\section*{How stiff must a pad holder be for steady sliding with rate-and-state friction?}

A small patch of polyurethane polishing pad is pressed on a flat oxide film with a constant normal force $N$. I pull the patch along the film through a holder with tangential stiffness $k$, and the far end of the holder moves at constant speed $V_p$. The asperity contacts age, so I describe the friction coefficient by
\begin{equation}
\mu=\mu_0+a\ln\frac{V}{V_0}+b\ln\frac{V_0\theta}{D},
\qquad
\frac{d\theta}{dt}=1-\frac{V\theta}{D},
\end{equation}
where $V$ is the sliding speed and $\theta$ the contact age. Below which stiffness does steady sliding become unstable? Is there a choice of $a$ and $b$ for which I need not worry about the stiffness at all?

\subsection*{Answer}

For quasi-static sliding with $a>0$, steady sliding is linearly unstable when
\begin{equation}
k<k_c=\frac{N(b-a)}{D}.
\end{equation}
If $a\ge b$, it is linearly stable for every $k>0$. The derivation follows, and then the condition under which inertia may be left out.

\subsubsection*{Premises}

The oxide is at rest and the patch has position $x$, with $V=dx/dt>0$. The constants $N$, $D$, $V_0$, $V_p$, $k$ and $a$ are positive. All contacts share one speed and one age, and $k$ is the total stiffness between the driven point and the contacts. Quasi-static means that the spring force balances friction at each instant:
\begin{equation}
k(V_pt-x)=N\mu .
\end{equation}
The origin of $x$ is chosen so that the spring is relaxed when $x=V_pt$.

\subsubsection*{Steady state}

In steady sliding $V$ and $\theta$ are constant. Then $\mu$ is constant, so the spring force is constant, which requires $V=V_p$. The aging law with $d\theta/dt=0$ gives $\theta=D/V_p$. Inserting both values in the friction law yields
\begin{equation}
\mu_{ss}=\mu_0+(a-b)\ln\frac{V_p}{V_0}.
\end{equation}
Steady friction therefore falls with speed when $b>a$ and rises with speed when $a>b$.

\subsubsection*{Equations of motion in scaled form}

Measure the departures from the steady state by
\begin{equation}
u=\ln\frac{V}{V_p},\qquad w=\ln\frac{V_p\theta}{D},
\end{equation}
both of which vanish in steady sliding. Use the scaled time $s=V_pt/D$, with a prime for $d/ds$, and the scaled stiffness $\kappa=kD/N$.

Dividing the aging law by $\theta$ gives $\dot w=\dot\theta/\theta=1/\theta-V/D$. With $V=V_pe^{u}$ and $\theta=(D/V_p)e^{w}$ this becomes
\begin{equation}
w'=e^{-w}-e^{u}.
\end{equation}

Differentiating the force balance in time gives
\begin{equation}
k(V_p-V)=N\left(a\dot u+b\dot w\right),
\end{equation}
because $d(\ln V)/dt=\dot u$ and $d(\ln\theta)/dt=\dot w$. Multiplication by $D/(NV_p)$ turns it into
\begin{equation}
a u'=\kappa\left(1-e^{u}\right)-b\left(e^{-w}-e^{u}\right).
\end{equation}
Differentiation loses no condition on $(u,w)$: the undifferentiated balance fixes the spring stretch that belongs to each pair $(u,w)$.

\subsubsection*{Linearisation}

For small $u$ and $w$, $e^{u}\approx1+u$ and $e^{-w}\approx1-w$ to first order. Hence
\begin{equation}
\begin{pmatrix}u'\\ w'\end{pmatrix}
=
\begin{pmatrix}(b-\kappa)/a & b/a\\ -1 & -1\end{pmatrix}
\begin{pmatrix}u\\ w\end{pmatrix}.
\end{equation}
Solutions proportional to $e^{\lambda s}$ obey $\lambda^2-T\lambda+\Delta=0$, where the trace and determinant of the matrix are
\begin{equation}
T=\frac{b-a-\kappa}{a},\qquad \Delta=\frac{\kappa}{a}.
\end{equation}

The two roots have sum $T$ and product $\Delta>0$. If they are real, they share one sign, which is the sign of $T$. If they are complex, they are conjugates with real part $T/2$. In both cases perturbations decay for $T<0$ and grow for $T>0$. Since $a>0$, growth requires
\begin{equation}
\kappa<b-a
\quad\Longleftrightarrow\quad
k<\frac{N(b-a)}{D}=k_c .
\end{equation}

If $a\ge b$, then $b-a-\kappa\le-\kappa<0$, so $T<0$ for every positive stiffness. This answers the second question.

If $b>a$ and $k=k_c$, then $T=0$ and $\lambda=\pm i\sqrt{(b-a)/a}$. The linear perturbation oscillates with constant amplitude at the angular frequency
\begin{equation}
\omega_c=\frac{V_p}{D}\sqrt{\frac{b-a}{a}} .
\end{equation}
The speed $V_p$ enters this frequency but cancels from $k_c$.

\subsubsection*{When inertia may be left out}

Let the patch and the parts that move with it have mass $m$. The balance becomes $m\ddot x=k(V_pt-x)-N\mu$, and its time derivative is
\begin{equation}
m\ddot V=k(V_p-V)-N(a\dot u+b\dot w).
\end{equation}
To first order $\ddot V=V_p\ddot u$. With $M=mV_p^2/(ND)$ the scaled linear equations are
\begin{equation}
Mu''+au'+\kappa u+bw'=0,\qquad w'=-w-u .
\end{equation}
For solutions proportional to $e^{\lambda s}$ the second equation gives $(\lambda+1)w=-u$. Substitution in the first, followed by multiplication by $\lambda+1$, leads to
\begin{equation}
M\lambda^3+(M+a)\lambda^2+(a+\kappa-b)\lambda+\kappa=0 .
\end{equation}

By the Routh--Hurwitz criterion, all roots of a real cubic with positive leading coefficient have negative real parts if and only if the other coefficients are positive and the product of the two middle coefficients exceeds the product of the outer two. Here $M+a$ and $\kappa$ are positive, and the product condition
\begin{equation}
(M+a)(a+\kappa-b)>M\kappa
\end{equation}
itself makes $a+\kappa-b$ positive. Expanding it gives $a\kappa>(b-a)(a+M)$, or
\begin{equation}
k>\frac{N(b-a)}{D}\left(1+\frac{mV_p^2}{aND}\right).
\end{equation}
For $b>a$, inertia thus raises the threshold by the relative amount $mV_p^2/(aND)$. The quasi-static threshold holds when this ratio is much smaller than 1. For $a\ge b$ the right-hand side is zero or negative, so steady sliding remains linearly stable for every positive stiffness.

\subsubsection*{Numerical illustration}

Take a model pad patch on oxide with $N=2$~N and $V_p=50$~\textmu m/s. The friction parameters are assumed to be $a=0.010$, $b=0.015$ and $D=2$~\textmu m, and the moving mass is assumed to be $m=10$~g. The threshold is
\begin{equation}
k_c=\frac{N(b-a)}{D}=5\ \mathrm{N/mm}.
\end{equation}
The inertial correction raises it by 0.062\,\%, so the quasi-static result applies to this model.

Now compare two holders, with stiffnesses of 4~N/mm and 6~N/mm. For both, $T^2<4\Delta$, so the perturbation oscillates and its amplitude varies as $e^{rt}$, with
\begin{equation}
r=\frac{V_p}{D}\,\frac{T}{2}=\frac{V_p(k_c-k)}{2aN}.
\end{equation}
The softer holder has $r=1.25$~s$^{-1}$: a small disturbance grows by a factor $e$ in 0.800~s. The stiffer holder has $r=-1.25$~s$^{-1}$, and the disturbance dies out. At the threshold itself the oscillation frequency is $\omega_c/2\pi=2.81$~s$^{-1}$.

The same model shows how slow the drive must be. Inertia doubles the threshold when $mV_p^2=aND$, which happens at $V_p=2$~mm/s. At that speed the stiffer holder, too, lies below the threshold, and steady sliding is unstable with either one.

The plot below shows the threshold stiffness against the drive speed, with and without inertia, for $N=2$~N, $a=0.010$, $b=0.015$, $D=2$~\textmu m and $m=10$~g; steady sliding is unstable below the threshold with inertia. At low speed the two thresholds coincide and lie between the two holders. The threshold with inertia then rises and passes the stiffer holder at $V_p=0.89$~mm/s, while the softer holder lies below it at every speed.

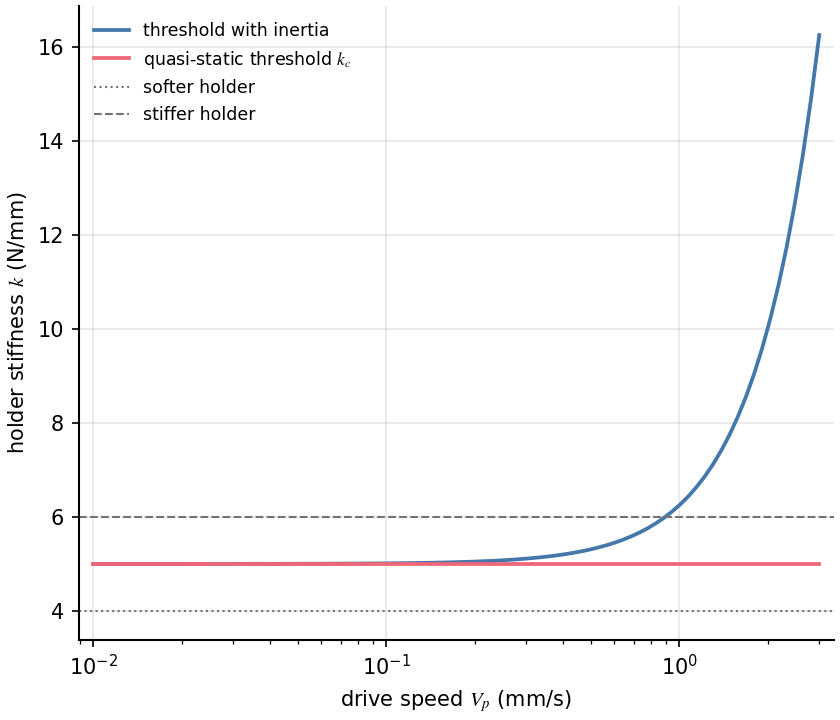

